# Depletion width of a Si:Ga blocked-impurity-band detector

**Lecturer.** The device has two silicon layers between two contacts. The infrared-active layer, of thickness $d$, is doped with gallium acceptors at density $N_A$ and also holds compensating donors at the smaller, uniform density $N_c$. The blocking layer, of thickness $b$, is undoped. We want the width $w$ of active layer that a bias $V$ depletes.

**Student.** Depleted of what? If the device is cold, are there any free holes to remove?

**Lecturer.** I take as a premise that free holes and electrons carry neither charge nor current worth counting: the device is cold and dark, and the contacts inject none. The mobile charge sits on the gallium. Each donor gives its electron to an acceptor, so the neutral active layer contains $N_c$ fixed positive donors per volume and $N_c$ negative gallium ions per volume. The other $N_A-N_c$ gallium atoms are neutral. An electron can hop from a Ga$^-$ to a neighbouring neutral Ga, and this moves the negative charge by one site although no atom moves.

**Student.** Then why can't such a charge hop right through the device?

**Lecturer.** The undoped blocking layer has no gallium sites. Hopping stops at the interface, while the far contact can exchange charge with the acceptors. That asymmetry produces the depletion.

**Student.** And the reversed polarity?

**Lecturer.** It is reversed relative to a device with the same layer order but a donor-doped active layer. Here the contact on the blocking layer is negative. The field then pushes Ga$^-$ charges away from the interface towards the far contact, and no charge comes through the blocking layer to replace them. The fixed donors remain, with charge density $+qN_c$. Exchange donors and acceptors, and every charge changes sign, so the blocking contact must be positive instead.

**Student.** Before you write an equation, I want the remaining premises.

**Lecturer.** Here they are.

1. All quantities depend on one coordinate $x$. The blocking contact is at $x=-b$, the interface at $x=0$ and the far contact at $x=d$.
2. Both layers have the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, and the interface carries no sheet charge.
3. The blocking layer has no space charge.
4. The active layer has charge density $+qN_c$ for $0<x<w$ and is neutral for $w<x<d$. We shall replace this sharp edge by a thermal one later.
5. The state is steady, with no current.
6. With $\phi$ the electrostatic potential, $V=\phi(d)-\phi(-b)>0$. Built-in contact potentials are set to zero, so $V$ is also the applied bias.

Here $q>0$ is the elementary charge, and the field is $E=-d\phi/dx$.

## From charge to field

**Student.** What fixes the field at the depletion edge? You have a differential equation and no boundary value.

**Lecturer.** The neutral part does. It has a uniform density of mobile charge, so there is no diffusion current. It conducts by hopping, so a field there would drive a drift current. Premise 5 excludes a current, hence $E=0$ for $w<x<d$. The charge density is finite at $x=w$, so the field cannot jump, and $E(w)=0$.

In the depleted part, Gauss's law reads

$$\frac{dE}{dx}=\frac{qN_c}{\varepsilon}.$$

Integrating from $x$ to $w$ gives $E(w)-E(x)=qN_c(w-x)/\varepsilon$, and therefore

$$E(x)=-\frac{qN_c}{\varepsilon}(w-x),\qquad 0<x<w.$$

**Student.** Negative, so it points at the blocking contact. Does that agree with the motion you described?

**Lecturer.** Yes. The force on a negative charge is opposite to $E$, so it points towards the far contact. A free hole made by light in this region goes the other way, through the valence band of the blocking layer to the negative contact.

In the blocking layer there is no space charge, so $E$ is constant. By premise 2 it is continuous at the interface:

$$E(x)=-\frac{qN_c w}{\varepsilon},\qquad -b<x<0.$$

## From field to bias

**Student.** I would put all of $V$ across the depleted layer and write $w_0=\sqrt{2\varepsilon V/(qN_c)}$. Why not?

**Lecturer.** Because the field you have just seen in the blocking layer also uses voltage. Integrate over the whole device:

$$V=-\int_{-b}^{d}E\,dx
=\frac{qN_c}{\varepsilon}\left[\int_{-b}^{0}w\,dx+\int_0^w(w-x)\,dx\right]
=\frac{qN_c}{\varepsilon}\left(bw+\frac{w^2}{2}\right).$$

The first term is the drop across the blocking layer, and the second is the drop across the depleted layer. Your $w_0$ follows when $b=0$.

Multiply by $2\varepsilon/(qN_c)$ and add $b^2$ to both sides:

$$w^2+2bw+b^2=(w+b)^2=b^2+\frac{2\varepsilon V}{qN_c}.$$

**Student.** A square has two roots.

**Lecturer.** One gives $w=-b-\sqrt{b^2+2\varepsilon V/(qN_c)}$, which is negative and cannot be a width. The other gives

$$\boxed{\,w=\sqrt{b^2+\frac{2\varepsilon V}{qN_c}}-b\,},\qquad 0\le w\le d.$$

**Student.** The gallium density has vanished. Surely the dopant that absorbs the light must matter?

**Lecturer.** In the depleted region every gallium atom is neutral, so it contributes nothing to Gauss's law. The charge left behind is that of the donors. At fixed $N_c$, changing $N_A$ leaves $w$ unchanged under these premises.

**Student.** How much width does the blocking layer cost me?

**Lecturer.** With your $w_0$, the result is $w=\sqrt{b^2+w_0^2}-b$. For positive $b$ and $w_0$, the square root is smaller than $b+w_0$, so $w<w_0$. It is also larger than $w_0$, so $w_0-w<b$. The loss is positive and less than one blocking-layer thickness.

**Student.** And at small bias?

**Lecturer.** Multiply and divide by the sum of the root and $b$:

$$w=\frac{2\varepsilon V/(qN_c)}{b+\sqrt{b^2+2\varepsilon V/(qN_c)}}.$$

As $V\to0$ with $b>0$, the denominator tends to $2b$, so $w/V\to\varepsilon/(qN_cb)$. The width starts linearly in $V$, because in this limit the blocking layer takes the leading part of the voltage.

**Student.** What if I connect the supply the wrong way round?

**Lecturer.** Then $V<0$, whereas $bw+w^2/2$ is non-negative for every $w\ge0$. The equation has no admissible solution, so this depleted state does not exist for that polarity.

## When the active layer runs out

**Student.** Your formula grows without limit. My active layer doesn't.

**Lecturer.** That is why the box carries the condition $w\le d$. The bias rises steadily with $w$, so the condition is the same as $V\le V_d$, where setting $w=d$ gives

$$V_d=\frac{qN_c}{2\varepsilon}\left(d^2+2bd\right).$$

For $V>V_d$, let the whole active layer be depleted. There is no neutral part left to force the field to zero, so let its magnitude at $x=d$ be $E_d$. This adds a uniform magnitude $E_d$ throughout the device, and the bias becomes

$$V=V_d+E_d(b+d),\qquad E_d=\frac{V-V_d}{b+d}.$$

The extra bias raises the field and leaves the depleted width at $d$.

## A check through the capacitance

**Student.** Can I test the result without repeating the same integral?

**Lecturer.** Use the charge. Per unit area, the depleted layer holds $Q=qN_cw$. Differentiate $(w+b)^2=b^2+2\varepsilon V/(qN_c)$ with respect to $V$:

$$2(w+b)\frac{dw}{dV}=\frac{2\varepsilon}{qN_c},
\qquad
C=\frac{dQ}{dV}=qN_c\frac{dw}{dV}=\frac{\varepsilon}{b+w}.$$

A slow, small change of bias moves charge at the depletion edge and at the blocking contact. These are separated by $b+w$, so the parallel-plate result is what we need. Substituting $b+w=\varepsilon/C$ into the squared equation gives

$$\frac{1}{C^2}=\frac{b^2}{\varepsilon^2}+\frac{2V}{q\varepsilon N_c}.$$

For uniform $N_c$ and $0<V<V_d$, a plot of $1/C^2$ against $V$ is a straight line. Its slope gives $N_c$, and its intercept gives $b$, once $\varepsilon$ is known.

## Is the edge sharp?

**Student.** I still object to premise 4. At a finite temperature the mobile charges should spread into the depleted region.

**Lecturer.** Then let us drop the sharp edge and calculate. Define $\psi=-\phi$ with $\phi=0$ deep in the neutral part, so a negative charge has energy $q\psi$. Let $n(x)$ be the density of Ga$^-$. I add three premises: $N_c\ll N_A$, so that competition for sites can be dropped; the hopping charges obey the Einstein relation $D=\mu k_BT/q$; and the neutral part is long enough for $\psi$ and $d\psi/dx$ to vanish there.

In the steady dark state the number flux of these charges is the same at every $x$. It is zero at the interface, where the sites end, so it is zero throughout:

$$-D\frac{dn}{dx}-\mu n\frac{d\psi}{dx}=0
\quad\Longrightarrow\quad
n=N_c\,e^{-q\psi/(k_BT)}.$$

**Student.** So the donors are partly neutralised near the edge.

**Lecturer.** Yes, and Poisson's equation becomes

$$\frac{d^2\psi}{dx^2}=\frac{qN_c}{\varepsilon}\left(1-e^{-q\psi/(k_BT)}\right).$$

Multiply by $d\psi/dx$ and integrate from the neutral part to the interface, where $\psi=\psi_i$ and the field has magnitude $E_i$:

$$\frac{E_i^2}{2}=\frac{qN_c}{\varepsilon}(\psi_i-\theta),
\qquad
\theta=\frac{k_BT}{q}\left(1-e^{-q\psi_i/(k_BT)}\right).$$

**Student.** But where is $w$ now, if there is no edge?

**Lecturer.** Define $w_T$ as the net charge per area in the active layer divided by $qN_c$. Gauss's law gives $w_T=\varepsilon E_i/(qN_c)$, so

$$\psi_i=\theta+\frac{qN_c}{2\varepsilon}w_T^2.$$

The blocking layer adds the drop $bE_i=qN_cbw_T/\varepsilon$. The total is

$$V-\theta=\frac{qN_c}{\varepsilon}\left(bw_T+\frac{w_T^2}{2}\right).$$

This is the earlier equation with $V$ replaced by $V-\theta$. Hence

$$w_T=\sqrt{b^2+\frac{2\varepsilon(V-\theta)}{qN_c}}-b.$$

Since $0<\theta<k_BT/q$, for $V>k_BT/q$ the thermal width lies between the boxed formula evaluated at $V-k_BT/q$ and at $V$.

**Student.** How long must "long enough" be?

**Lecturer.** Where $q\psi\ll k_BT$, expand the exponential to first order. Poisson's equation becomes $d^2\psi/dx^2=\psi/\lambda^2$, with

$$\lambda=\sqrt{\frac{\varepsilon k_BT}{q^2N_c}}.$$

The decaying solution is proportional to $e^{-x/\lambda}$. The neutral part must therefore be many lengths $\lambda$ long.

## One numerical illustration

**Student.** Put numbers in, and tell me which of them belong to silicon.

**Lecturer.** The relative permittivity does: $\varepsilon_r=$ 11.7, a compiled value for silicon at 300 K (Ioffe Institute). I assume the same value at the operating temperature of 8 K. The rest describes a model Si:Ga device, with reversed polarity as defined above.

| Quantity | Value | Status |
|---|---|---|
| Blocking thickness $b$ | 4 µm | chosen |
| Active thickness $d$ | 25 µm | chosen |
| Bias magnitude $V$ | 1.5 V | chosen |
| Compensating donors $N_c$ | 10¹³ cm$^{-3}$ | assumed |
| Gallium acceptors $N_A$ | 10¹⁷ cm$^{-3}$ | assumed |

First, the voltage-dependent term under the root is

$2\varepsilon V/(qN_c)=$ 194 µm$^2$.

Adding $b^2=$ 16 µm$^2$, taking the root and subtracting $b$ gives

**$w=$ 10.5 µm.**

**Student.** Is that allowed by the thickness condition?

**Lecturer.** Yes: $w<d$. Full depletion would need $V_d=$ 6.38 V, which is above the chosen bias. The drops are 0.649 V across the blocking layer and 0.851 V across the depleted layer, and they add up to $V$. Your first formula, without the blocking layer, would have given 13.9 µm.

The bias $V$ is varied in the plot on logarithmic axes, with $N_c=$ 10¹³ cm$^{-3}$ and $\varepsilon_r=$ 11.7 held fixed; the two curves give your $w_0$ and the width $w$ for $b=$ 4 µm. At small bias $w$ lies far below $w_0$ and rises more steeply, nearly in proportion to $V$. At larger bias the ratio of the two widths comes closer to one, and the curve for $w$ bends towards the square-root law of $w_0$.

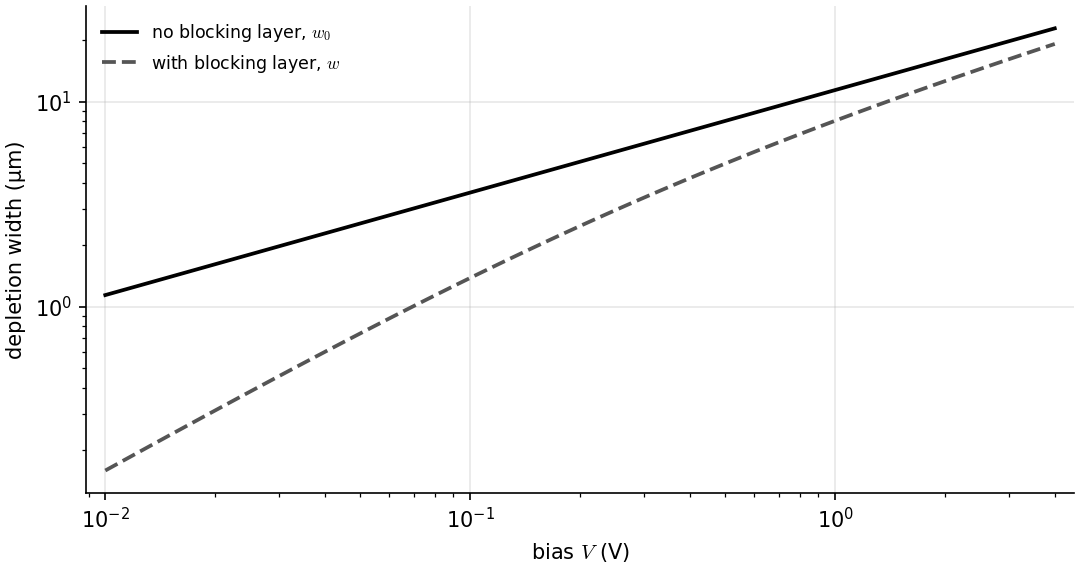

**Student.** And the thermal edge?

**Lecturer.** At 8 K, $k_BT/q=$ 0.689 mV. Evaluating the boxed formula at $V-k_BT/q$ instead of $V$ lowers the width by 3.08 nm, which bounds the thermal correction in this model. The decay length is $\lambda=$ 0.211 µm, and the remaining neutral part is 68.7 times as long. The ratio $N_c/N_A$ is 1.00 × 10⁻⁴. Both numbers fit the premises of the thermal calculation.

**Student.** So the answer for this model device is a depletion width of 10.5 µm, set by the donors, the bias and the blocking layer.